# Small-component charges and the dissociation curve of Bi$_2$

Formulas are in Hartree atomic units, where the speed of light is $c$ = 137.04. The nuclei are fixed point charges $Z_A$. The electrons repel through the instantaneous Coulomb potential and fill the orthonormal four-component spinors $\psi_i$ of one determinant. Each spinor has a large component $\psi_i^L$ and a small component $\psi_i^S$. Electron densities and their charges are counted as positive, and

$$(f|g)=\iint\frac{f(\mathbf r)\,g(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

When an energy term is omitted, the spinors are held fixed. "Error" means approximate energy minus full energy.

## Problem 1. Sort the repulsion

For a local potential energy $V$, express $\psi^S$ through $\psi^L$. Then split the Hartree energy $J=\tfrac12(\rho|\rho)$ by components.

*Predict first: does the density contain a large–small cross term?*

**Solution.** With the energy $\varepsilon$ measured from the rest energy, the lower half of the Dirac equation gives

$$\psi^S=\frac{c\,\boldsymbol\sigma\cdot\mathbf p\,\psi^L}{2c^2+\varepsilon-V},$$

where $\boldsymbol\sigma$ denotes the Pauli matrices. At fixed $\varepsilon-V$, the small component is of order $1/c$. The density $\sum_i\psi_i^\dagger\psi_i$ is a sum of squared moduli, so $\rho=\rho^L+\rho^S$ has no cross term, and

$$J=\tfrac12(\rho^L|\rho^L)+(\rho^S|\rho^L)+\tfrac12(\rho^S|\rho^S).$$

These terms belong to the integral classes $(LL|LL)$, $(SS|LL)$ and $(SS|SS)$, of formal orders $c^0$, $c^{-2}$ and $c^{-4}$.

## Problem 2. Weigh the small component

One electron is bound to a point charge $Z<c$. Find its small-component charge $s=\int|\psi^S|^2d^3r$ and relate $s$ to the decay of the spinor at large $r$.

*Predict first: do tightly or loosely bound spinors carry more of this charge?*

**Solution.** Restore the electron mass $m$ in the Hamiltonian:

$$H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2-Z/r.$$

The Dirac matrix $\beta$ is $+1$ on the large component and $-1$ on the small one, so $\langle\beta\rangle=1-2s$. The substitution $\mathbf r\to\mathbf r/m$ shows that each eigenvalue $W$ is proportional to $m$. The Hellmann–Feynman theorem then gives $c^2\langle\beta\rangle=\partial W/\partial m=W/m$. At $m=1$, with $W=c^2+\varepsilon$,

$$s=\frac12\left(1-\frac{W}{c^2}\right)=-\frac{\varepsilon}{2c^2}.$$

Insert Dirac's hydrogenic energies, with principal quantum number $n$, $k=j+\tfrac12$ and $x=Z/c$:

$$s_{nk}(Z)=\frac12\left\{1-\left[1+\frac{x^2}{\left(n-k+\sqrt{k^2-x^2}\right)^2}\right]^{-1/2}\right\}.\tag{1}$$

For small $x$ this tends to $x^2/(4n^2)$, so the expansion parameter is $Z/c$.

Far from the nucleus the spinor decays as $e^{-\kappa r}$ times a power of $r$, with $W^2=c^4-c^2\kappa^2$. Hence $\kappa=2c\sqrt{s(1-s)}$, which rises with $s$ over the range $0<s<\tfrac12$ allowed by (1). The tightly bound spinors carry the most small-component charge and also decay fastest.

## Problem 3. Replace a class of integrals by point charges

Adopt three premises for a molecule:

1. The small components are confined to non-overlapping spheres around the nuclei, so $\rho^S=\sum_A\rho_A^S$.
2. Each $\rho_A^S$ is spherical and has charge $q_A^S$.
3. Within each sphere, the density matrix $\Gamma(\mathbf r,\mathbf r')=\sum_i\psi_i^S(\mathbf r)\psi_i^S(\mathbf r')^\dagger$ moves rigidly with the nucleus.

Find the geometry dependence of the $(SS|SS)$ Hartree energy and the resulting force.

*Predict first: does omitting this energy pull the atoms together or push them apart?*

**Solution.** Separate equal and unequal centres:

$$\tfrac12(\rho^S|\rho^S)=\tfrac12\sum_A(\rho_A^S|\rho_A^S)+\sum_{A<B}(\rho_A^S|\rho_B^S).$$

The first sum is constant by premise 3. By Newton's shell theorem, cloud $A$ acts outside its sphere as a point charge. The average of its potential over any spherical shell of cloud $B$ equals the value at the centre of $B$. With internuclear distances $R_{AB}$, the geometry-dependent part is therefore

$$E_{SS}=\sum_{A<B}\frac{q_A^Sq_B^S}{R_{AB}}.\tag{2}$$

For a pair at distance $R$, the force along the bond is repulsive:

$$F=-\frac{dE_{SS}}{dR}=\frac{q_A^Sq_B^S}{R^2}.\tag{3}$$

Omitting the $(SS|SS)$ class thus creates a spurious attraction. The **simple Coulombic correction** adds (2) to the energy computed without that class. Under the three premises it restores the Hartree energy up to a constant, which cancels in a dissociation energy.

## Problem 4. Find what the point charges miss

(a) Relax premise 1 by giving two atoms the density $q a^3e^{-ar}/(8\pi)$ each. Find their repulsion.

(b) Return to confined clouds and bound the interatomic $(SS|SS)$ exchange energy. Assume that each core spinor has its small component in a single sphere, and that the valence spinors supply spherical small-component densities of charge $v_A$.

*Predict first: does the tail correction fall as a power of $R$ or exponentially?*

**Solution.** (a) Summing the inner and outer shells gives the potential of one cloud:

$$\phi(r)=\frac qr\left[1-\left(1+\frac{ar}{2}\right)e^{-ar}\right].\tag{4}$$

Its average over a shell of radius $r$ around the other nucleus is $(2rR)^{-1}\int_{|R-r|}^{R+r}u\,\phi(u)\,du$. Weighting this with the shell charge $\tfrac12qa^3r^2e^{-ar}dr$ and integrating gives

$$(\rho_A^S|\rho_B^S)=\frac{q^2}{R}\,[1-t(aR)],\qquad t(y)=\left(1+\frac{11y}{16}+\frac{3y^2}{16}+\frac{y^3}{48}\right)e^{-y}.$$

The point-charge formula has the error $q^2t(aR)/R$, which decays exponentially.

(b) The exchange energy of this class is

$$K=-\frac12\iint\frac{\|\Gamma(\mathbf r,\mathbf r')\|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',$$

where $\|\Gamma\|^2$ sums the squared moduli of the matrix elements. Its one-centre parts are constant by premise 3. With $\mathbf r$ and $\mathbf r'$ in different spheres, the core spinors drop out of $\Gamma$. The Cauchy–Schwarz inequality then bounds $\|\Gamma\|^2$ by the product of the valence small-component densities at the two points. The two orderings of the spheres cancel the factor $\tfrac12$, so

$$|K_{AB}|\le v_Av_B/R.\tag{5}$$

## Problem 5. Discover a cancellation

Assume now that the large-component density also consists of spherical atomic clouds, of charges $q_A^L$, and that the clouds of different atoms do not overlap. The net charge of atom $B$ is $Q_B=Z_B-q_B^L-q_B^S$. Combine the two-centre repulsion $(S_AS_A|L_BL_B)$ with the attraction of $\rho_A^S$ to nucleus $B$.

*Predict first: is the sum zero when $B$ is neutral?*

**Solution.** The shell theorem gives

$$\frac{q_A^Sq_B^L}{R}-\frac{q_A^SZ_B}{R}=-\frac{q_A^S\,(Q_B+q_B^S)}{R}.\tag{6}$$

For neutral $B$ the remainder is $-q_A^Sq_B^S/R$, because the large component alone does not screen the whole nucleus. Adding the $(SS|SS)$ repulsion completes the screening:

$$\frac{q_A^S\,(q_B^L+q_B^S-Z_B)}{R}=-\frac{q_A^SQ_B}{R}.\tag{7}$$

The three terms cancel up to the net charge of $B$. Dropping the repulsion in (6) while keeping the attraction exposes $\rho_A^S$ to the unscreened nucleus. To preserve the cancellation, the two must be approximated together.

## Problem 6. Build a one-centre approximation

Drop every two-centre Hartree and nuclear-attraction term that contains $\rho^S$, and leave exchange unchanged. Find the correction that repairs this **one-centre approximation** under the premises of Problem 5. Then let the large-component clouds reach the neighbouring atom.

*Predict first: has the correction the same sign as (2)?*

**Solution.** Add (7) to its counterpart with $A$ and $B$ exchanged. This counts the $(SS|SS)$ repulsion twice, so subtract it once. The dropped terms, and hence the required correction, amount to

$$E_{\rm corr}=-\frac{q_A^SQ_B+q_B^SQ_A+q_A^Sq_B^S}{R}.\tag{8}$$

As a check, the retained nuclei and large components interact with energy $(Q_A+q_A^S)(Q_B+q_B^S)/R$. Adding (8) leaves $Q_AQ_B/R$, the interaction of the net charges.

For two identical neutral atoms, put $q^S=q$ and $q^L=Z-q$:

| Two-centre terms omitted | Error |
|---|---|
| small–small repulsion | $-q^2/R$ |
| small–large repulsion | $-2q(Z-q)/R$ |
| small–nucleus attraction | $+2qZ/R$ |
| small–large and small–nucleus | $+2q^2/R$ |
| all three | $+q^2/R$ |

The one-centre approximation thus needs the correction $-q^2/R$, opposite in sign to (2).

Now let a large-component charge $n_v$ on each atom form an exponential cloud with exponent $b$, and treat the small-component clouds as points. By (4), the small–large repulsion, summed over both directions, changes by

$$\delta=-\frac{2qn_v}{R}\left(1+\frac{bR}{2}\right)e^{-bR}.\tag{9}$$

The nuclear attraction is unchanged, so the error $-\delta$ remains after (8) has been added.

## Problem 7. Give a model bismuth atom its charge

Take $Z$ = 83 and assume the following model. Shells $n=1$ to $4$ are full, followed by $5s^25p^65d^{10}\,6s^26p_{1/2}^26p_{3/2}^1$, spherically averaged. The assumed shell occupations are thus $N_1$ = 2, $N_2$ = 8, $N_3$ = 18, $N_4$ = 32, $N_5$ = 18 and $N_6$ = 5. Each of the $N_n$ electrons in shell $n$ is hydrogenic, with the assumed screened charge

$$Z_n=Z-\sum_{n'<n}N_{n'}-\tfrac12(N_n-1).$$

Find $q$ as the sum of (1) over all electrons.

*Predict first: does the most populated shell contribute the most?*

**Solution.** A full shell holds $4k$ electrons for each $k<n$, from two orbital angular momenta with $2k$ states each, and $2n$ electrons for $k=n$. Weighting $s_{nk}(Z_n)$ with the occupations gives:

| $n$ | Occupations for $k=1,2,\dots$ | $Z_n$ | Small-component charge |
|---|---|---|---|
| 1 | 2 | 82.5 | 0.202 |
| 2 | 4, 4 | 77.5 | 0.171 |
| 3 | 4, 8, 6 | 64.5 | 0.113 |
| 4 | 4, 8, 12, 8 | 39.5 | 0.0418 |
| 5 | 4, 8, 6 | 14.5 | 0.00202 |
| 6 | 4, 1 | 3.0 | 1.66 × 10⁻⁵ |

The total is $q$ = 0.530. The two $1s$ electrons make the largest contribution, and the first four shells hold 99.6 percent of the total.

## Problem 8. Repair the Bi$_2$ dissociation curve

Assume that the full energy of the neutral dimer is the Morse curve

$$U(R)=D\left[\left(1-e^{-\eta(R-R_0)}\right)^2-1\right],$$

with the assumed parameters $D$ = 2 eV, $R_0$ = 2.7 Å and $\eta$ = 1.5 Å$^{-1}$. The atomic mass is $M$ = 209 amu, and $q$ comes from Problem 7. All results below belong to this model.

(a) Using the point-charge errors of Problem 6, find the bond length, well depth and harmonic wavenumber without $(SS|SS)$, and in the uncorrected one-centre approximation.

(b) Find the errors left at $R_0$ after correction. For the cloud shapes assume $a$ = 10 Å$^{-1}$, $b$ = 3 Å$^{-1}$ and $n_v$ = 5. Take the sixth shell's small-component charge as $v_A=v_B$.

*Predict first: which approximation shortens the bond?*

**Solution.** (a) Measured from its own dissociation limit, each curve is

$$U_\lambda(R)=U(R)+\lambda q^2/R,$$

with $\lambda=-1$ without $(SS|SS)$ and $\lambda=+1$ for the one-centre approximation. At $R_0$, the energy (2) is 1.50 eV and the force (3) is 0.555 eV/Å. Omitting the two-centre small–large repulsion by itself would give an error of −466 eV there. Omitting it together with the nuclear attraction gives 3.00 eV.

With $w=e^{-\eta(R-R_0)}$, the minimum $R_e$ satisfies

$$2D\eta\,w(1-w)=\lambda q^2/R^2.$$

To first order in $\lambda$, the shift is $R_e-R_0=\lambda q^2/(2D\eta^2R_0^2)$, of magnitude 0.0617 Å for both curves. The table uses the numerical root instead. The depth is $-U_\lambda(R_e)$. The wavenumber is $\tilde\nu=\sqrt{U_\lambda''/\mu}/(2\pi c)$ at $R_e$, with $\mu=M/2$ and

$$U_\lambda''=2D\eta^2w(2w-1)+2\lambda q^2/R^3.$$

| Curve | $R_e$ (Å) | Depth (eV) | $\tilde\nu$ (cm$^{-1}$) |
|---|---|---|---|
| full, $\lambda=0$ | 2.700 | 2.00 | 153 |
| no small–small repulsion, $\lambda=-1$ | 2.643 | 3.51 | 170 |
| uncorrected one-centre, $\lambda=+1$ | 2.768 | 0.52 | 134 |

Omitting $(SS|SS)$ makes the bond shorter, deeper and stiffer, and the uncorrected one-centre approximation does the reverse. Both curves acquire a false Coulomb tail between neutral atoms. At 10 Å its magnitude is 0.405 eV, whereas $|U|$ is 7.0 × 10⁻⁵ eV. Adding (2) to the first curve, or (8) to the second, removes this tail and returns the Morse curve.

The energy $U_\lambda(R)$ is plotted for all three cases, each from its own dissociation limit, with $q$ = 0.530, $D$ = 2 eV, $R_0$ = 2.7 Å and $\eta$ = 1.5 Å$^{-1}$. The error $\lambda q^2/R$ moves the minimum only slightly to either side of $R_0$, but changes its depth greatly. At large $R$, where the Morse curve has flattened, the curve without $(SS|SS)$ still lies below the limit, while the uncorrected one-centre curve passes over a false barrier and approaches the limit from above.

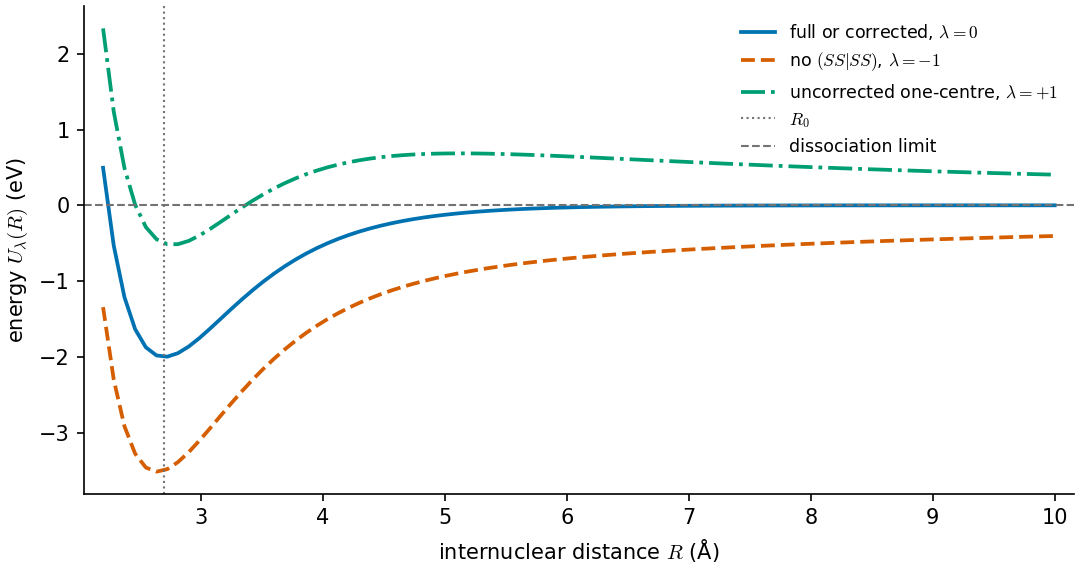

(b) After the simple Coulombic correction, the overlap error $q^2t(aR_0)/R_0$ is 1.6 × 10⁻⁹ eV, and the exchange bound (5) is 1.5 × 10⁻⁹ eV. After the one-centre correction, (9) leaves an error of 0.043 eV. This last error is the largest of the three in the model, because correction (8) also treats the diffuse large-component valence cloud as a point charge.